# Ageing FD ratio and equilibrium overlap distribution

## 1. Conventions and premises

Units: $k_B=1$, $\beta=1/T$, mobility 1. The system has $N$ real variables $s_i$ with Langevin dynamics

$$\dot s_i=-\frac{\partial H}{\partial s_i}+h_i+\eta_i,\qquad \langle\eta_i(t)\eta_j(t')\rangle=2T\,\delta_{ij}\,\delta(t-t').$$

$H$ contains a confining term $N\,V\big(\sum_i s_i^2/N\big)$, steep enough that $\sum_i s_i^2/N=1$ for $N\to\infty$, in equilibrium and along trajectories. $\langle\cdot\rangle$ is the thermal or noise average, $E$ the average over random couplings.

**Statics.** Two equilibrium copies with the same couplings have overlap $q_{12}=\frac1N\sum_i s_i s_i'$. Its averaged distribution for $N\to\infty$ is $P(q)$, with cumulative function
$$x(q)=\int_{0^-}^{q}P(q')\,dq'.$$
The lower limit $0^-$ includes a possible point mass at $q=0$.

**Dynamics.** For one noise history let $D_{ij}(t,t')=\delta s_i(t)/\delta h_j(t')$. For $t>t'$,
$$C(t,t')=\frac1N\sum_i E\langle s_i(t)s_i(t')\rangle,\qquad R(t,t')=\frac1N E\langle \mathrm{tr}\,D(t,t')\rangle .$$

**Perturbation.** For each integer $r\ge2$ take $H_\varepsilon=H+\varepsilon H_r$ with
$$H_r=-\sum_{i_1,\dots,i_r}K_{i_1\dots i_r}\,s_{i_1}\cdots s_{i_r}.$$
The sum runs over all $r$-tuples. The $K$ are independent Gaussians of mean 0 and variance $N^{1-r}$, independent of $H$ and of the initial state. $V$ grows fast enough to keep $H_\varepsilon$ confining. The covariance is
$$E_K[H_r(s)H_r(s')]=N^{1-r}\Big(\sum_i s_is_i'\Big)^r=N q_{12}^{\,r}.\tag{1}$$

**Premises.**

- **A (support).** Overlaps lie in $[0,1]$ for $N\to\infty$, with and without the perturbation.
- **B (mean-field dynamics).** At fixed times and $N\to\infty$, $\frac1N\sum_i s_i(t)s_i(t')$ and $\frac1N\mathrm{tr}\,D$ are self-averaging, and the operator norm of $D$ stays bounded.
- **C (ageing form).** The limit $N\to\infty$ is taken before $t\to\infty$. Then $C(t,0)\to0$ and
$$R(t,t')=\beta\,X_{\varepsilon,r}\big(C(t,t')\big)\,\frac{\partial C(t,t')}{\partial t'},\tag{2}$$
with $X_{\varepsilon,r}$ bounded uniformly in $\varepsilon$.
- **D (stochastic stability).** For $\varepsilon\to0$, $P_{\varepsilon,r}\to P$ weakly and $X_{\varepsilon,r}\to X$ almost everywhere, where $P$ and $X$ belong to the unperturbed system.
- **E (equal susceptibilities).** For small $\varepsilon\neq0$, the long-time value of $E\langle H_r\rangle/N$ equals its equilibrium value.

**Claim.** Under A–E, $X(q)=x(q)$ for almost every $q\in[0,1]$.

## 2. Static side

A Gaussian variable $K$ of mean 0 and variance $\sigma^2$ obeys $E[K\,F(K)]=\sigma^2E[F'(K)]$ for smooth $F$ of moderate growth. Apply this to every $K$ in $E\langle H_r\rangle$. The couplings enter the Boltzmann weight through $e^{-\beta\varepsilon H_r}$ and the normalisation through the partition function. The weight gives the covariance of a configuration with itself, the normalisation the covariance of two copies with opposite sign:

$$\frac1N E\langle H_r\rangle=-\frac{\beta\varepsilon}{N}\,E\big\langle N\cdot1^r-N q_{12}^{\,r}\big\rangle .$$

For $N\to\infty$,
$$e_r^{\rm stat}=-\beta\varepsilon\Big[1-\int_0^1P_{\varepsilon,r}(q)\,q^r\,dq\Big].\tag{3}$$

Integrate by parts with $dx_{\varepsilon,r}=P_{\varepsilon,r}\,dq$ and $x_{\varepsilon,r}(1)=1$. The boundary term at $q=0$ vanishes since $q^r=0$ there:
$$e_r^{\rm stat}=-\beta\varepsilon\int_0^1 r\,q^{r-1}\,x_{\varepsilon,r}(q)\,dq.\tag{4}$$

## 3. Dynamic side

Write $I=(i_1,\dots,i_r)$ and $s_I=s_{i_1}\cdots s_{i_r}$. The same Gaussian rule gives
$$\frac1NE\langle H_r(t)\rangle=-\frac1N\sum_I E\big[K_I\langle s_I(t)\rangle\big]=-N^{-r}\sum_I E\Big\langle\frac{\partial s_I(t)}{\partial K_I}\Big\rangle .$$

The coupling $K_I$ exerts on the variable in position $k$ of the tuple the force $\varepsilon K_I\prod_{m\neq k}s_{i_m}(t')$. At fixed noise, therefore,
$$\frac{\partial s_I(t)}{\partial K_I}=\varepsilon\int_0^t dt'\sum_{k,l=1}^{r}D_{i_l i_k}(t,t')\prod_{m\ne l}s_{i_m}(t)\prod_{m\neq k}s_{i_m}(t').$$

Sum over $I$ and divide by $N^r$.

- **Terms $k=l$.** There are $r$ of them. Each equals
$$\frac{\mathrm{tr}\,D}{N}\Big(\frac1N\sum_i s_i(t)s_i(t')\Big)^{r-1}\longrightarrow R\,C^{r-1}$$
by premise B.
- **Terms $k\ne l$.** There are $r(r-1)$ of them. Each equals
$$\frac1{N^2}\sum_{ij}s_i(t')D_{ij}s_j(t)\,\Big(\frac1N\sum_i s_i(t)s_i(t')\Big)^{r-2}.$$
Both vectors have length $\sqrt N$, so the double sum is at most $N\|D\|$. The term is at most of order $\|D\|/N$ and vanishes for $N\to\infty$.

Hence
$$\lim_{N\to\infty}\frac1NE\langle H_r(t)\rangle=-\varepsilon\int_0^t r\,C^{r-1}(t,t')\,R(t,t')\,dt'.\tag{5}$$

Insert (2). At fixed $t$, $\frac{\partial C}{\partial t'}dt'=dC$, and $C$ runs from $C(t,0)\to0$ to $C(t,t)=1$:
$$e_r^{\rm dyn}=-\beta\varepsilon\int_0^1 r\,q^{r-1}\,X_{\varepsilon,r}(q)\,dq.\tag{6}$$

## 4. Identification

By premise E, (4) equals (6). Divide by $-\beta\varepsilon r$ and let $\varepsilon\to0$. Premise D and the bounds on $X_{\varepsilon,r}$ and $x_{\varepsilon,r}$ allow the limit under the integral:
$$\int_0^1q^{r-1}\,[X(q)-x(q)]\,dq=0,\qquad r=2,3,4,\dots$$

Put $\varphi(q)=q\,[X(q)-x(q)]$. All its moments $\int_0^1q^m\varphi\,dq$, $m=0,1,2,\dots$, vanish. By the Weierstrass theorem polynomials are dense in the continuous functions on $[0,1]$, so the bounded function $\varphi$ integrates to zero against every continuous function. Thus $\varphi=0$ almost everywhere, and
$$\boxed{X(q)=x(q)=\int_{0^-}^{q}P(q')\,dq'}\tag{7}$$

**Susceptibility form.** A field switched on at $t_w$ gives the integrated response
$$\chi(t,t_w)=\int_{t_w}^tR(t,t')\,dt'\;\longrightarrow\;\chi(C)=\beta\int_C^1X(q)\,dq,\qquad C=C(t,t_w).$$
Differentiate twice and use (7):
$$\frac{d\chi}{dC}=-\beta X(C),\qquad \boxed{P(q)=-T\,\frac{d^2\chi}{dC^2}\Big|_{C=q}}\qquad(0<q<1).\tag{8}$$
The second derivative is taken in the sense of distributions: a kink of $\chi(C)$ is a point mass of $P$. A point mass at $q=0$ has weight $X(0^+)$.

## 5. Counterexample: ageing in the $p=3$ spherical model

Let
$$H_{(3)}=-\sum_{ijk}J_{ijk}s_is_js_k,$$
with independent Gaussian $J_{ijk}$ of mean 0 and variance $1/(2N^2)$. As in (1), the covariance is $Nq_{12}^3/2$. This fixes the energy unit. The initial state is random and independent of $J$.

**Multiplier.** In the steep limit the confining term exerts the force $-\mu(t)s_i$. Itô's rule for $\sum_is_i^2/N=1$ gives
$$0=-\mu-\frac1N\sum_is_i\frac{\partial H_{(3)}}{\partial s_i}+T.$$
$H_{(3)}$ is homogeneous of degree 3, so the sum is $3H_{(3)}$. The derivation of (5), with covariance $Nq^3/2$ in place of $\varepsilon^2Nq^r$, gives the energy per variable $-\frac32\int_0^tC^2R\,ds$. Therefore
$$\mu(t)=T+\frac92\int_0^tC^2(t,s)R(t,s)\,ds.\tag{9}$$

**Equations of motion.** For $N\to\infty$ and $t>t'$ the Cugliandolo–Kurchan equations for this covariance and initial state are
$$\partial_tC(t,t')=-\mu C(t,t')+\frac32\int_0^{t'}C^2(t,s)R(t',s)\,ds+3\int_0^tC(t,s)R(t,s)C(s,t')\,ds,$$
$$\partial_tR(t,t')=-\mu R(t,t')+3\int_{t'}^tC(t,s)R(t,s)R(s,t')\,ds.$$

**Ansatz.** Premise: the quench relaxes onto a two-regime form.

- Fast regime, $t-t'$ finite: $C$ is stationary and falls from 1 to $q_d$, with $X=1$.
- Slow regime: $C=q_d\lambda$ with $\lambda=h(t')/h(t)$, and $X$ is constant. Here $h$ increases without bound and $\dot h/h\to0$.

In the slow regime the time derivatives on the left vanish relative to $C$ and $R$. Write $q$ for $q_d$.

**Slow equation for $C$.** The contributions to $\mu q\lambda$ are:

- first integral, $s$ near $t'$: $\frac32\beta(1-q)q^2\lambda^2$;
- first integral, slow $s<t'$: $\frac12\beta Xq^3\lambda^2$;
- second integral, $s$ near $t$: $3\beta q\lambda\int_q^1u\,du=\frac32\beta(1-q^2)q\lambda$;
- second integral, slow $s<t'$: $\beta Xq^3\lambda^2$;
- second integral, slow $t'<s<t$: $3\beta Xq^3\lambda(1-\lambda)$.

The equation holds for all $0<\lambda<1$, so powers of $\lambda$ match separately. Order $\lambda^2$ gives $\frac32q^2(1-q)-\frac32Xq^3=0$, and order $\lambda$ gives $\mu$:
$$X=\frac{1-q}{q},\qquad \mu=\frac{3\beta}2(1-q^2)+3\beta Xq^2.\tag{10}$$

**Slow equation for $R$.** Divide by $R(t,t')=\beta Xq\,\dot h(t')/h(t)$. The regions near $t$, near $t'$ and between them give
$$\mu=\frac{3\beta}2(1-q^2)+3\beta(1-q)q\lambda+3\beta Xq^2(1-\lambda).$$
With $Xq=1-q$ the $\lambda$-dependence cancels and $\mu$ agrees with (10). Both equations are satisfied.

**Plateau.** In (9) the integral is $\beta\big[\int_q^1u^2du+X\int_0^qu^2du\big]$, so
$$\mu=T+\frac{3\beta}2\big[1-(1-X)q^3\big].$$
Equate this with (10) and use $Xq=1-q$:
$$T=\frac{3\beta}{2}\big[2q-4q^2+2q^3\big]\quad\Longrightarrow\quad 3\,q_d(1-q_d)^2=T^2.\tag{11}$$

By (10), $X\le1$ requires $q_d\ge\frac12$. On $[\frac12,1]$ the left side of (11) decreases from $\frac38$ to 0. For $0<T<T_d=\sqrt{3/8}$ there is one root with $\frac12<q_d<1$, and $0<X<1$. This branch is taken. A root below $\frac12$ has $X>1$, which no cumulative distribution can equal.

## 6. Equilibrium of the same model

**Variational formula.** For a spherical model with energy covariance $N\xi(q)$, a power series with non-negative coefficients, the Crisanti–Sommers formula, proved by Talagrand and Chen, states with normalised uniform measure on the sphere
$$\lim_{N\to\infty}\frac1NE\ln Z=\frac12\min_x\Big\{\beta^2\!\int_0^1\xi'(q)x(q)\,dq+\int_0^{\hat q}\frac{dq}{\int_q^1x(u)\,du}+\ln(1-\hat q)\Big\}.$$
Here $x$ is a cumulative distribution on $[0,1]$ with $x=1$ on $[\hat q,1]$, $\hat q<1$.

**Test of $x=1$.** The bracket is convex in $x$, since $1/a$ is convex in $a>0$ and the other terms are linear at fixed $\hat q$. Go from $x=1$ towards any other $x$ along $1-\epsilon y$ with $y=1-x\ge0$. The slope at $\epsilon=0$ is
$$\int_0^{\hat q}y(s)\Big[\int_0^s\frac{dq}{(1-q)^2}-\beta^2\xi'(s)\Big]ds=\int_0^{\hat q}y(s)\Big[\frac{s}{1-s}-\beta^2\xi'(s)\Big]ds.$$
Since $y(s)$ is the weight of $dx$ above $s$, exchanging the integrals turns this into $\int g(q)\,dx(q)$ with
$$g(q)=-\ln(1-q)-q-\beta^2\xi(q).\tag{12}$$
If $g\ge0$ on $[0,1)$, no slope is negative, and convexity makes $x=1$ a minimiser.

**Sign of $g$.** For $\xi=q^3/2$,
$$g'(q)=q\Big[\frac1{1-q}-\frac32\beta^2q\Big].$$
For $T<T_d$ the bracket vanishes at
$$q_\pm=\frac12\Big(1\pm\sqrt{1-\tfrac83T^2}\Big),$$
and $g$ rises from $g(0)=0$ to $q_-$, falls to $q_+$, then rises. Thus $g(q_+)>0$ implies $g>0$ on $(0,1)$.

**Overlap distribution.** Where $g(q_+)>0$, this holds in a neighbourhood of $\beta$, and $\frac1NE\ln Z\to\beta^2/4$ there. These functions are convex in $\beta$, so their derivatives converge too, and $-\frac1NE\langle H_{(3)}\rangle\to\beta/2$. The Gaussian rule of Section 2 gives for the same quantity $\frac\beta2\big[1-\int P q^3dq\big]$. So $\int Pq^3dq=0$, and by premise A
$$P(q)=\delta(q),\qquad x(q)=1\quad(0\le q\le1).\tag{13}$$

**Static stability.** With the perturbation, $\xi=q^3/2+\varepsilon^2q^r$. For $\varepsilon=0$ the ratio $g/q^2$ is positive on $(0,1)$, tends to $\frac12$ at $q\to0$ and diverges at $q\to1$, so it has a minimum $c>0$. For $r\ge2$ the perturbed $g$ is at least $(c-\beta^2\varepsilon^2)q^2\ge0$ for small $\varepsilon$. Then $\frac1NE\ln Z\to\frac{\beta^2}2\big(\frac12+\varepsilon^2\big)$. Its $\varepsilon$-derivative is $\beta^2\varepsilon$, and (3) gives $\int P_{\varepsilon,r}q^rdq=0$. Hence $P_{\varepsilon,r}=\delta(q)$: the static half of premise D holds.

**Which premise fails.** In the window where $T<T_d$ and $g(q_+)>0$, the ageing solution has $X<1$ for $q<q_d$, while $x=1$. With A–C and the continuity of $X_{\varepsilon,r}$ retained, the conflict with (7) falls on premise E. Explicitly, for $\varepsilon\to0$,
$$-\frac{e_r^{\rm dyn}}{\beta\varepsilon}\to1-(1-X)q_d^{\,r},\qquad -\frac{e_r^{\rm stat}}{\beta\varepsilon}=1.\tag{14}$$
The dynamic susceptibility stays below the static one. The unperturbed energy per variable shows the same gap: $-\frac\beta2\big[1-(1-X)q_d^3\big]$ in ageing against $-\frac\beta2$ in equilibrium.

## 7. Numerical illustration

Take $T=0.6$ in the model's energy unit. The two window conditions are met:

- $T_d=\sqrt{3/8}=0.6124$ exceeds $T$;
- $q_+=0.600$ and $g(q_+)=0.0163>0$.

Equation (11) gives $q_d=0.5193$, and (10) gives $X=0.9257$ for $C<q_d$. The total response is $\chi(0)=\beta(1-q_d+Xq_d)$ in ageing, and $\beta\int_0^1x\,dq=\beta$ from the equilibrium $x$.

| Quantity | Ageing | Equilibrium |
|---|---|---|
| $X$ or $x$ at $0<q<q_d$ | 0.9257 | 1 |
| $\chi(0)$ | 1.602 | 1.667 |
| $-e_2/(\beta\varepsilon)$, $\varepsilon\to0$ | 0.9800 | 1 |
| energy per variable | −0.8247 | −0.8333 |

Formula (8) applied to the ageing curve would return
$$-T\chi''=X\,\delta(q)+(1-X)\,\delta(q-q_d),$$
with weight 0.0743 at $q_d=0.5193$. The equilibrium distribution (13) has weight 0 there.

The temperature $T$ is varied inside the window of Section 6, and the ageing ratio $X$ is plotted with the equilibrium $x$, both at $0<q<q_d(T)$. The ageing ratio lies below the equilibrium value throughout. The gap widens on cooling and closes as $T$ rises towards $T_d$.

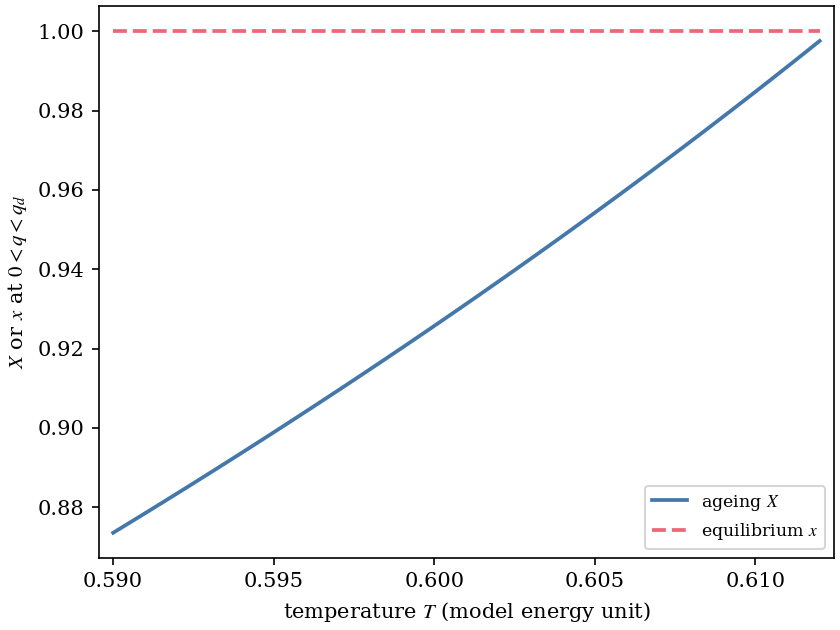

